\paragraph{What is held fixed.}
A pocket of water of volume $V$ is trapped between a transferred graphene film and an oxidized silicon wafer. We model the liquid as incompressible and weightless, the wafer as rigid and flat, and the film as an isotropic, linearly elastic membrane without prestress or bending stiffness. The film has two-dimensional Young's modulus $Y$ (force per length) and Poisson ratio $\nu$, with $0\le\nu<1/2$. The bubble is axisymmetric, with height $h$, base radius $R$ and aspect ratio $a=h/R$.

The rim can move by peeling, but the attached film does not slide, so the deflection $w(r)$ and the radial displacement $u(r)$ vanish for $r\ge R$. We assume small slopes and keep the strains to second order in $w'$:
\begin{equation}
\epsilon_r=u'+\tfrac12 w'^2,\qquad \epsilon_\theta=\frac{u}{r}.
\end{equation}
The stretching energy is
\begin{equation}\label{eq:U}
U=\frac{Y}{2(1-\nu^2)}\int\left(\epsilon_r^2+2\nu\epsilon_r\epsilon_\theta+\epsilon_\theta^2\right)2\pi r\,dr .
\end{equation}

\paragraph{What makes the adhesion ``net''.}
Opening the bubble replaces contact between film (f) and substrate (s) by two interfaces with the liquid (l). We take the interface energies $\gamma$ as constants per projected area, with no line tension, so the replacement costs $\pi GR^2$. Let $\Gamma=\gamma_{\rm f}+\gamma_{\rm s}-\gamma_{\rm fs}$ be the dry work of adhesion. Young's relation $\gamma_i-\gamma_{i\rm l}=\gamma_{\rm l}\cos\theta_i$, with contact angles $\theta_{\rm f}$ and $\theta_{\rm s}$, gives
\begin{equation}\label{eq:G}
G=\gamma_{\rm fl}+\gamma_{\rm sl}-\gamma_{\rm fs}
=\Gamma-\gamma_{\rm l}(\cos\theta_{\rm f}+\cos\theta_{\rm s}).
\end{equation}
We require $G>0$. Equilibrium is the minimum of $E=U+\pi GR^2$ at fixed $V$.

\paragraph{Two modes produce $h^4/R^2$.}
Give each displacement one basis function. With $\rho=r/R$ and a dimensionless amplitude $s$,
\begin{equation}
w=h(1-\rho^2),\qquad u=s\,\frac{h^2}{R}\,\rho(1-\rho^2),\qquad V=\frac{\pi}{2}hR^2 .
\end{equation}
In terms of $t=\rho^2$ the strains are linear,
\begin{equation}
\epsilon_r=a^2\left[s+(2-3s)t\right],\qquad \epsilon_\theta=a^2s(1-t),
\end{equation}
and the area element is $\pi R^2dt$. Strains of order $a^2$, squared and multiplied by an area of order $R^2$, give $h^4/R^2$. The integrals of $\epsilon_r^2$, $\epsilon_r\epsilon_\theta$ and $\epsilon_\theta^2$ over $0\le t\le1$ are $a^4$ times $s^2-2s+4/3$, $s/3$ and $s^2/3$. Hence
\begin{equation}
U=c\,\frac{Yh^4}{R^2},\qquad
c=\frac{2\pi}{3(1-\nu^2)}\left[s^2-\frac{3-\nu}{2}\,s+1\right].
\end{equation}
Neither the volume nor the adhesion term contains $s$, so we can minimize over it first:
\begin{equation}\label{eq:c}
s=\frac{3-\nu}{4},\qquad c=\frac{\pi(7-\nu)}{24(1-\nu)} .
\end{equation}

\paragraph{Why one radial mode suffices.}
Hooke's law gives the tension $N_r=Y(\epsilon_r+\nu\epsilon_\theta)/(1-\nu^2)$, and $N_\theta$ with the indices exchanged. At the optimal $s$,
\begin{equation}
N_r=\frac{Ya^2}{4}\left(\frac{3-\nu}{1-\nu}-\rho^2\right),\qquad
N_\theta=\frac{Ya^2}{4}\left(\frac{3-\nu}{1-\nu}-3\rho^2\right).
\end{equation}
These satisfy radial force balance, $d(rN_r)/dr=N_\theta$, at every point of the bubble. Since $U$ is convex in $u$, further radial modes cannot lower the energy of the parabolic cap.

\paragraph{Where the 5 comes from.}
The height must be eliminated before differentiating, because $h=\frac{2}{\pi}\frac{V}{R^2}$ changes when the rim moves:
\begin{equation}
E(R)=\frac{16\,cYV^4}{\pi^4R^{10}}+\pi GR^2 .
\end{equation}
Both terms are convex, and $E$ diverges as $R\to0$ and as $R\to\infty$, so there is a single minimum. It lies where
\begin{equation}\label{eq:balance}
R\,\frac{dE}{dR}=-10\,U+2\pi GR^2=0,\qquad\text{that is,}\qquad U=\frac{\pi GR^2}{5}.
\end{equation}
The 5 is the magnitude of the ratio of the two exponents of $R$, and stretching holds one sixth of $E$. Inserting $U=cYa^4R^2$ cancels $R^2$:
\begin{equation}\label{eq:a}
\frac{h}{R}=\left(\frac{\pi G}{5cY}\right)^{1/4}
=\left[\frac{24(1-\nu)}{5(7-\nu)}\,\frac{G}{Y}\right]^{1/4}.
\end{equation}
The volume has dropped out because, at a given aspect ratio, both energies are proportional to the base area.

\paragraph{What does depend on size.}
The volume sets the scale, $R=\left(\frac{2}{\pi}\frac{V}{a}\right)^{1/3}$ and $h=aR$. The pressure excess over the surroundings is $p=dE/dV$. Since $E$ is stationary in $R$, this derivative can be taken at fixed $R$, where $U\propto V^4$:
\begin{equation}
p=\frac{4U}{V}=\frac{8G}{5h}.
\end{equation}
Thus $p\propto V^{-1/3}$, while the strain at the summit, $(3-\nu)a^2/4$, is the same at every volume.

\paragraph{Numbers for the model.}
Assume $Y=$ 350 N/m, $\nu=$ 0.2, $\Gamma=$ 0.15 J/m$^2$, $\gamma_{\rm l}=$ 0.07 J/m$^2$, $\cos\theta_{\rm f}=$ 0.5 and $\cos\theta_{\rm s}=$ 0.8. All results below belong to this model. Equations \eqref{eq:G}, \eqref{eq:c} and \eqref{eq:a} give $G=$ 0.059 J/m$^2$, $c=$ 1.11 and $h/R=$ 0.0988, with a summit strain of 0.68\,\%. Minimizing $E(R)$ numerically for three volumes, the smallest being $V_1=$ 20000 nm$^3$, reproduces this aspect ratio:

\begin{center}
\begin{tabular}{ccccc}
\hline
$V/V_1$ & $R$ (nm) & $h$ (nm) & $h/R$ & $p$ (MPa)\\
\hline
1 & 50.5 & 4.99 & 0.0988 & 18.9\\
27 & 152 & 15.0 & 0.0988 & 6.31\\
1000 & 505 & 49.9 & 0.0988 & 1.89\\
\hline
\end{tabular}
\end{center}

The minimum of the energy lies at the same aspect ratio, $h/R=$ 0.0988, on all three curves of the figure. Each shows $E$ for the anchored parabola as the rim moves at one of the tabulated volumes, with $Y=$ 350 N/m, $\nu=$ 0.2 and $G=$ 0.059 J/m$^2$ held fixed. A flatter bubble costs more adhesion energy and a steeper one more stretching energy, while a larger volume only shifts the whole curve upward on the logarithmic axis.

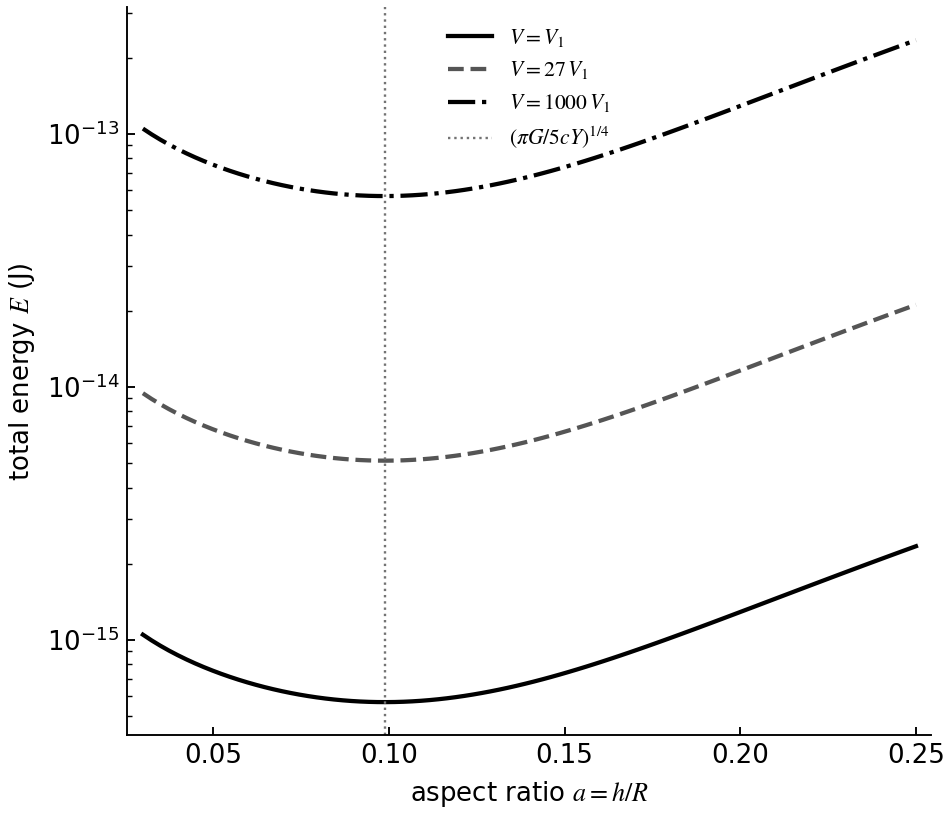

\paragraph{The general statement needs no parabola.}
Write an arbitrary axisymmetric shape as $w=h\phi(\rho)$ and $u=(h^2/R)\psi(\rho)$, with $\phi(0)=1$. The strains become $a^2(\psi'+\phi'^2/2)$ and $a^2\psi/\rho$, where primes now denote $d/d\rho$. Equation \eqref{eq:U} again gives $U=cYh^4/R^2$, with $c$ fixed by $\phi$, $\psi$ and $\nu$. The volume is $V=b\pi hR^2$ with $b=2\int_0^1\phi\,\rho\,d\rho$, so
\begin{equation}
E=\frac{c}{b^4}\,\frac{YV^4}{\pi^4R^{10}}+\pi GR^2 .
\end{equation}
The shape enters through the single number $c/b^4$, which contains none of $V$, $R$, $Y$ and $G$. A shape that minimizes it therefore does so at every volume. The exponents are those of the two-mode model, so Eq.~\eqref{eq:balance} and the first equality of Eq.~\eqref{eq:a} hold unchanged. At the minimum,
\begin{equation}
R^{12}=\frac{5cYV^4}{\pi^5b^4G},\qquad
E=\frac{6\pi}{5}GR^2\propto\left(\frac{c}{b^4}\right)^{1/6}V^{2/3}.
\end{equation}
The two-mode model is the case $b=1/2$ with $c$ from Eq.~\eqref{eq:c}. By the variational principle, its energy is an upper bound on that of the unrestricted shape.

\paragraph{The profile moves the prefactor.}
Take $\phi=1-\rho^n$ with $n>1$. Radial force balance is solved by
\begin{equation}
\psi=\frac{n(2n-1-\nu)}{8(n-1)}\left(\rho-\rho^{2n-1}\right),
\end{equation}
and the volume and energy integrals give
\begin{equation}
b=\frac{n}{n+2},\qquad
c=\frac{\pi n^3}{16(2n-1)}+\frac{\pi(1+\nu)n^2}{32(1-\nu)} .
\end{equation}
The choice $n=2$ returns Eq.~\eqref{eq:c}. For the assumed $\nu$, the minimum of $c/b^4$ lies at $n=$ 2.28, where $c=$ 1.42 and $h/R=$ 0.0930. Relative to the parabola, the energy falls by 0.17\,\% and the aspect ratio by 5.8\,\%. Within this family the aspect ratio is thus more sensitive to the profile than the energy is.

\paragraph{So does sliding.}
Return to the parabola, and let an infinite film slide without friction while it is held flat outside the bubble. Add a third mode to $u$, equal to $q(h^2/R)\rho$ inside and $q(h^2/R)/\rho$ outside. In Eq.~\eqref{eq:U} the inner and outer regions add to $c$ the amounts
\begin{equation}
\Delta c=\frac{\pi(q^2+q)}{1-\nu}+\frac{\pi q^2}{1+\nu},
\end{equation}
whatever the value of $s$. The minimum lies at $q=-(1+\nu)/4$, so the film is drawn inward, and
\begin{equation}
c=\frac{\pi}{6},\qquad \frac{h}{R}=\left(\frac{6G}{5Y}\right)^{1/4}.
\end{equation}
The model now gives $h/R=$ 0.119, again at every volume. Inverting Eq.~\eqref{eq:a} as $G=5cYa^4/\pi$ therefore requires knowledge of the rim condition: for the same $a$ and $Y$, the anchored parabola implies a net adhesion larger than the sliding one by the factor $(7-\nu)/[4(1-\nu)]$, here 2.125.